An ion moving through a solid gives up energy in separate collisions. How much does it lose per nanometre? No axis below shows this, but the figure contains it as an area.

Three ions enter amorphous silicon at 1 keV. Ion and atom are treated as hard spheres, touching at a centre distance $D$ set by their head-on closest approach in a screened nuclear repulsion. The impact parameter $p$ is the distance by which the ion's straight path would miss the atom's centre. On average, the ion meets one atom per 0.271 nm of path, somewhere on a disc of radius 153 pm. Beyond $p=D$ it misses, and the energy transfer $T$ is zero.

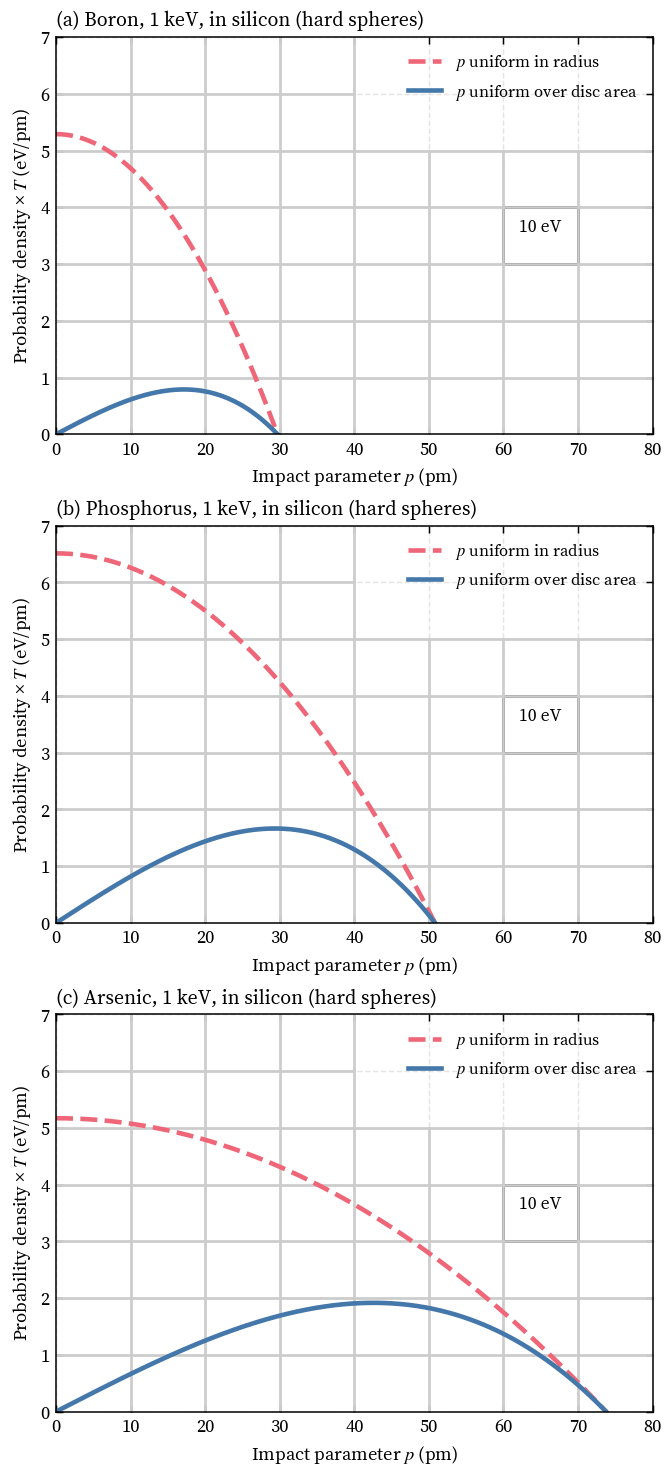

The dashed curve is $T$ multiplied by a constant, so it shows the collision law itself: most energy passes head-on, none at grazing contact. But randomly placed atoms are not spread evenly in $p$. A ring of radius $p$ has an area proportional to $p$, and so holds atoms in that proportion. Weighting $T$ by this density gives the solid curve, and **the area under the solid curve is the mean energy transfer per atom met**, misses included.

Each grid square is worth 10 eV. For boron, the solid curve fills about a third of a square in the first column, three quarters in the second and a little under half in the third. That makes 1.5 squares, or 15 eV. Dividing by the path length gives

$$\frac{15\ \mathrm{eV}}{0.271\ \mathrm{nm}}\approx 55\ \mathrm{eV/nm}.$$

Now count the squares under the solid curve for arsenic, column by column, and divide in the same way.

To check your count, compare panels (a) and (c). The dashed curves start at almost the same height, because the head-on transfer depends only on the mass ratio, whichever partner is heavier: silicon is about 2.5 times as heavy as boron, and arsenic about 2.7 times as heavy as silicon. What differs is $D$, the point where the curves reach zero. Going from boron to arsenic, the solid hump becomes wider by the ratio of the two $D$ values, and taller by nearly the same factor, since the larger rings hold more atoms. Its area therefore grows roughly as $D^2$. Read both values of $D$ from the axes, square their ratio, and see whether your two counts agree with it.

Phosphorus shows which factor matters more here. Its mass is close to silicon's, so its dashed curve starts highest of the three. Yet its solid curve encloses less area than arsenic's: the larger target outweighs the more efficient head-on collision.

These are losses to nuclei only, at the entry energy, and hard spheres make them too small. For boron, letting the same repulsion act at all distances on this disc raises the mean transfer by 44%.